\textbf{Question.} An ArF immersion lens (vacuum wavelength $\lambda=193$ nm, $\mathrm{NA}=1.35$) images a grating of pitch $p=160$ nm under coherent on-axis illumination. Its aberration is fringe coma, $W=Z_7(3\rho^3-2\rho)\cos\theta$, with the coefficient given as $0.02$ waves. How far do the lines move, and is there a pitch at which they stay put?

\textbf{Answer.} Take a scalar field at best focus and a symmetric grating with lines along $y$. The pupil radius $\rho$ is 1 at the rim, and $\theta=0$ points along $+x$. Order $m$ varies as $e^{2\pi i m x/p}$ in the image and crosses the pupil at $\rho=|m|r$, where
\begin{equation}
r=\frac{\lambda}{p\,\mathrm{NA}}=0.894.
\end{equation}
Since $1/2<r<1$, the transmitted orders are $0$ and $\pm1$. The pupil multiplies each by $e^{2\pi iW/\lambda}$, with $W$ an optical path length. Write $c=0.02$ for the coefficient in waves.

\textbf{A wrong attempt.} Put the quoted coefficient straight into $2\pi W/\lambda$ for order $+1$:
\begin{equation}\label{eq:bad}
\varphi_{\rm wrong}=\frac{2\pi}{\lambda}\,c\,(3r^3-2r).
\end{equation}
Phases $\pm\varphi$ on orders $\pm1$ move the fringes by $-p\varphi/2\pi$, so
\begin{equation}\label{eq:badshift}
\Delta x_{\rm wrong}=-\frac{c\,(3r^2-2)}{\mathrm{NA}}=-0.00585.
\end{equation}
With lengths entered in nanometres, this is read as a shift of $-0.00585$ nm, which is wrong.

\textbf{The symptom.} In Eq.~\eqref{eq:badshift}, $c$, $r$ and NA are pure numbers, so the supposed displacement has no unit. Enter the lengths in micrometres and the same number comes out, now meaning $-5.85$ nm. A physical displacement cannot depend on the choice of unit.

\textbf{The faulty line.} It is Eq.~\eqref{eq:bad}, whose ``phase'' has the dimension of inverse length. A coefficient in waves, $c=Z_7/\lambda$, has already been divided by the wavelength, and that line divides by it again.

\textbf{The mended derivation.} The coefficient as a length is $Z_7=c\lambda=3.86$ nm. Coma vanishes at the pupil centre and changes sign between $\theta=0$ and $\theta=\pi$, so order $0$ is unchanged and orders $\pm1$ acquire phases $\pm\varphi$, with
\begin{equation}
\varphi=\frac{2\pi}{\lambda}Z_7(3r^3-2r)=2\pi c\,(3r^3-2r)=0.0444\ \text{rad}.
\end{equation}
With amplitude $a_0$ in order $0$ and $a_1$ in each first order, the field is
\begin{equation}
\begin{aligned}
E(x)&=a_0+a_1e^{i(2\pi x/p+\varphi)}+a_1e^{-i(2\pi x/p+\varphi)}\\
&=a_0+2a_1\cos\frac{2\pi(x-\Delta x)}{p},
\end{aligned}
\end{equation}
where $\Delta x=-p\varphi/2\pi$. The intensity $|E|^2$ is therefore translated without change of shape. Using $pr/\lambda=1/\mathrm{NA}$,
\begin{equation}\label{eq:good}
\Delta x=-\frac{Z_7\,(3r^2-2)}{\mathrm{NA}}=-1.13\ \text{nm}.
\end{equation}
The formula holds in the three-beam range $\lambda/\mathrm{NA}<p<2\lambda/\mathrm{NA}$. The shift vanishes at $r^2=2/3$, that is, at
\begin{equation}
p_0=\sqrt{\frac32}\,\frac{\lambda}{\mathrm{NA}}=175\ \text{nm},
\end{equation}
which lies inside that range. For positive $Z_7$, lines of pitch below $p_0$ move towards $-x$ and lines of pitch above $p_0$ towards $+x$.

\textbf{The size of the error.} Equations~\eqref{eq:badshift} and \eqref{eq:good} share the factor $3r^2-2$, so checking the null pitch would not reveal the slip. They differ by a factor $\lambda$: worked in nanometres, the wrong shift is too small by a factor of $193$. For your grating it misses $1.12$ nm, or $99.5$\% of the true displacement of $1.13$ nm.

The pitch $p$ is varied across the three-beam range in the plot, which shows the line shift at fixed $\lambda=193$ nm, $\mathrm{NA}=1.35$ and $c=0.02$. The correct shift, Eq.~\eqref{eq:good}, rises from negative to positive values, while Eq.~\eqref{eq:badshift} gives a curve that hardly leaves zero when worked in nanometres and one too large by a factor of 5.18 when worked in micrometres. All three curves cross zero at the same pitch, $p_0=175$ nm.

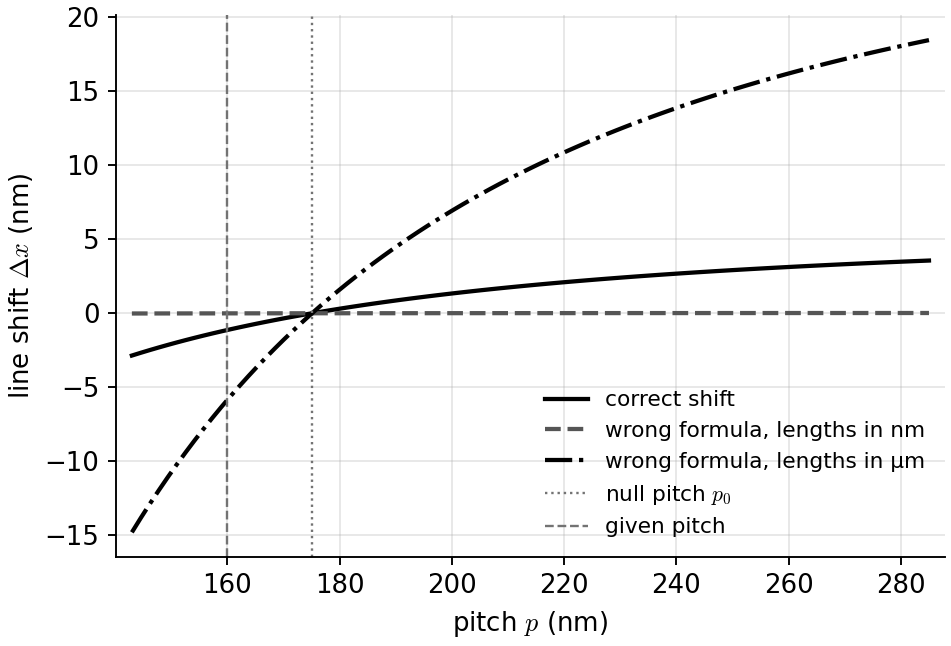

